\section*{Choosing the programmed bias of a diffraction-based overlay target}

\subsection*{Problem}

An overlay target consists of two pads, each holding two stacked gratings of pitch $P = 600$~nm. The overlay $e$ is the unintended displacement of the upper grating relative to the lower one. The layout adds a programmed bias $+d$ in one pad and $-d$ in the other, measured along the same axis as $e$. The signal of a pad is its asymmetry, the intensity of diffraction order $+1$ minus that of order $-1$, divided by the incident intensity. Model the two signals as
\begin{equation}
A_\pm = K\sin(\theta\pm\delta), \qquad \theta=\frac{2\pi e}{P}, \qquad \delta=\frac{2\pi d}{P},
\label{eq:model}
\end{equation}
with $|e|<P/4$ and $0<d<P/4$.

The amplitude $K$ is common to both pads and has to be found from the same two readings as $e$. Each reading carries independent noise of zero mean and standard deviation $s$. Assume the model values $K=0.2$ and $s=0.0005$, both dimensionless and independent of $e$ and $d$. Treat the noise to first order. The target is designed for $|e|\le e_{\mathrm m}=10$~nm.

\begin{enumerate}
\item Express $e$ through the readings and derive its standard deviation $\sigma_e$.
\item Find the bias that minimises the largest $\sigma_e$ in the design range, and give that $\sigma_e$.
\item Compare it with the biases $e_{\mathrm m}$, 20~nm, 50~nm and $P/8$.
\item Find the biases for which $\sigma_e$ at $|e|=e_{\mathrm m}$ exceeds its minimum by at most 5\,\%.
\end{enumerate}

\subsection*{Solution}

\paragraph{1. Estimator and variance.}
The addition theorem for the sine, applied to Eq.~\eqref{eq:model}, gives
\begin{equation}
X=\frac{A_++A_-}{2\cos\delta}=K\sin\theta, \qquad
Y=\frac{A_+-A_-}{2\sin\delta}=K\cos\theta .
\end{equation}
The ratio $X/Y$ is free of $K$. Since $|\theta|<\pi/2$, it fixes the overlay uniquely:
\begin{equation}
e=\frac{P}{2\pi}\arctan\left(\tan\delta\,\frac{A_++A_-}{A_+-A_-}\right).
\end{equation}

The sum and the difference of the readings each have variance $2s^2$. Their covariance is $\mathrm{var}\,A_+-\mathrm{var}\,A_-=0$. Hence $X$ and $Y$ are uncorrelated, with variances $s^2/(2\cos^2\delta)$ and $s^2/(2\sin^2\delta)$. To first order, errors $\Delta X$ and $\Delta Y$ change $\theta=\arctan(X/Y)$ by
\begin{equation}
\Delta\theta=\frac{Y\,\Delta X-X\,\Delta Y}{X^2+Y^2}
=\frac{\cos\theta\,\Delta X-\sin\theta\,\Delta Y}{K}.
\end{equation}
Squaring and averaging gives $\mathrm{var}\,\theta=(s^2/K^2)\,g$, where
\begin{equation}
g(\theta,\delta)=\frac12\left(\frac{\cos^2\theta}{\cos^2\delta}+\frac{\sin^2\theta}{\sin^2\delta}\right)
=\frac{1-\cos2\theta\cos2\delta}{\sin^2 2\delta}.
\label{eq:g}
\end{equation}
The two terms in the bracket compete: a larger bias raises the noise of $X$ and lowers that of $Y$. Converting phase to length,
\begin{equation}
\sigma_e=\sigma_0\sqrt{g}, \qquad
\sigma_0=\frac{P}{2\pi}\,\frac{s}{K}
=95.49\ \mathrm{nm}\times\frac{ 0.0005 }{ 0.2 }
=0.239\ \mathrm{nm}.
\label{eq:sigma}
\end{equation}

\paragraph{2. Optimal bias.}
Insert $1/\cos^2\delta=1+\tan^2\delta$ and $1/\sin^2\delta=1+\cot^2\delta$ into Eq.~\eqref{eq:g} and complete the square:
\begin{equation}
2g=1+\sin2|\theta|+\bigl(\cos\theta\tan\delta-\sin|\theta|\cot\delta\bigr)^2 .
\label{eq:square}
\end{equation}
For $\theta\neq0$, $g$ is least when the square vanishes, at $\tan^2\delta=\tan|\theta|$. With $\cos2\delta=(1-\tan^2\delta)/(1+\tan^2\delta)$ this becomes
\begin{equation}
\cos2\delta=\frac{1-\tan|\theta|}{1+\tan|\theta|}=\tan\left(\frac{\pi}{4}-|\theta|\right),
\qquad g_{\min}=\frac{1+\sin2|\theta|}{2}.
\label{eq:opt}
\end{equation}

One bias has to serve the whole design range. Let $\delta_*$ solve Eq.~\eqref{eq:opt} at the edge of that range,
\begin{equation}
\theta_{\mathrm m}=2\pi\,\frac{ 10\ \mathrm{nm} }{ 600\ \mathrm{nm} }=0.1047\ \mathrm{rad}.
\end{equation}
Because $0<\theta_{\mathrm m}<\pi/4$, we have $\cos2\delta_*>0$. By Eq.~\eqref{eq:g}, $g(\theta,\delta_*)$ then grows with $|\theta|$, so its largest value lies at the edge. Any other bias gives a larger $g$ at that edge. Therefore $\delta_*$ minimises the worst case.

Numerically, $\cos2\delta_*=0.8098$ and $\delta_*=0.3135$~rad, so
\begin{equation}
d_*=\frac{P}{2\pi}\,\delta_*=95.49\ \mathrm{nm}\times 0.3135=29.9\ \mathrm{nm}.
\end{equation}
This bias is set by $P$ and $e_{\mathrm m}$ and does not depend on the assumed $K$ and $s$. The worst-case standard deviation of the model is
\begin{equation}
\sigma_*=\sigma_0\sqrt{\frac{1+\sin2\theta_{\mathrm m}}{2}}
=0.2387\ \mathrm{nm}\times 0.7771=0.186\ \mathrm{nm}.
\end{equation}

\paragraph{3. Comparison.}
Equations~\eqref{eq:g} and \eqref{eq:sigma} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
$d$ (nm) & $\sigma_e$ at $e=0$ (nm) & $\sigma_e$ at $|e|=e_{\mathrm m}$ (nm) \\
\hline
10 ($e_{\mathrm m}$) & 0.170 & 0.239 \\
20 & 0.173 & 0.191 \\
29.9 ($d_*$) & 0.177 & 0.186 \\
50 & 0.195 & 0.197 \\
75 ($P/8$) & 0.239 & 0.239 \\
\hline
\end{tabular}
\end{center}

At $e=0$, $g=1/(2\cos^2\delta)$, so the smallest bias in the table is the best there. At the edge of the range that same bias has $\delta=\theta_{\mathrm m}$, which gives $g=1$. The bias $P/8$ has $\cos2\delta=0$, which gives $g=1$ at every overlay. The optimum lowers the worst-case $\sigma_e$ by 22.3\,\% relative to either of these two choices.

\paragraph{4. Tolerance on the bias.}
Require $\sigma_e\le q\,\sigma_*$ at $\theta_{\mathrm m}$, with $q=1.05$. By Eq.~\eqref{eq:square} this means
\begin{equation}
\bigl|\cos\theta_{\mathrm m}\tan\delta-\sin\theta_{\mathrm m}\cot\delta\bigr|\le w,
\qquad w=\sqrt{(q^2-1)(1+\sin2\theta_{\mathrm m})}=0.352.
\end{equation}
The expression between the bars increases monotonically with $\delta$, so the allowed biases form one interval. Setting that expression equal to $\pm w$ gives two quadratic equations for $\tan\delta$, whose positive roots are
\begin{equation}
\tan\delta_\pm=\frac{\sqrt{w^2+2\sin2\theta_{\mathrm m}}\pm w}{2\cos\theta_{\mathrm m}} .
\end{equation}
Thus $\delta_-=0.190$~rad and $\delta_+=0.500$~rad, or
\begin{equation}
18.2\ \mathrm{nm}\le d\le 47.7\ \mathrm{nm}.
\end{equation}
The whole interval lies below $P/8$, where $\cos2\delta>0$ and the edge of the design range is the worst case. Every bias in it therefore keeps $\sigma_e$ at or below $q\,\sigma_*=0.195$~nm for all $|e|\le 10$~nm.

The plot below shows $\sigma_e$ against the bias at $e=0$ and at $|e|=e_{\mathrm m}=10$~nm, for $P=600$~nm, $K=0.2$ and $s=0.0005$. The curve for the edge of the range has a shallow minimum at $d_*=29.9$~nm, stays below $q\,\sigma_*$ between 18.2 and 47.7~nm, and rises steeply at smaller biases, where the curve for $e=0$ is lowest. The two curves cross at $d=P/8$, where $\sigma_e=\sigma_0$ at every overlay.

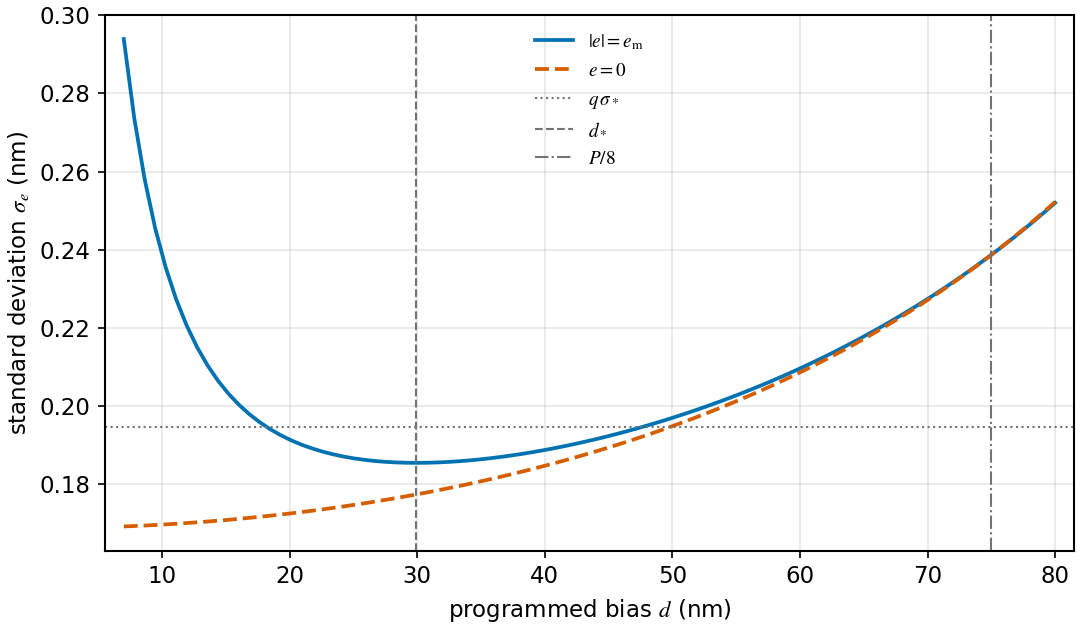

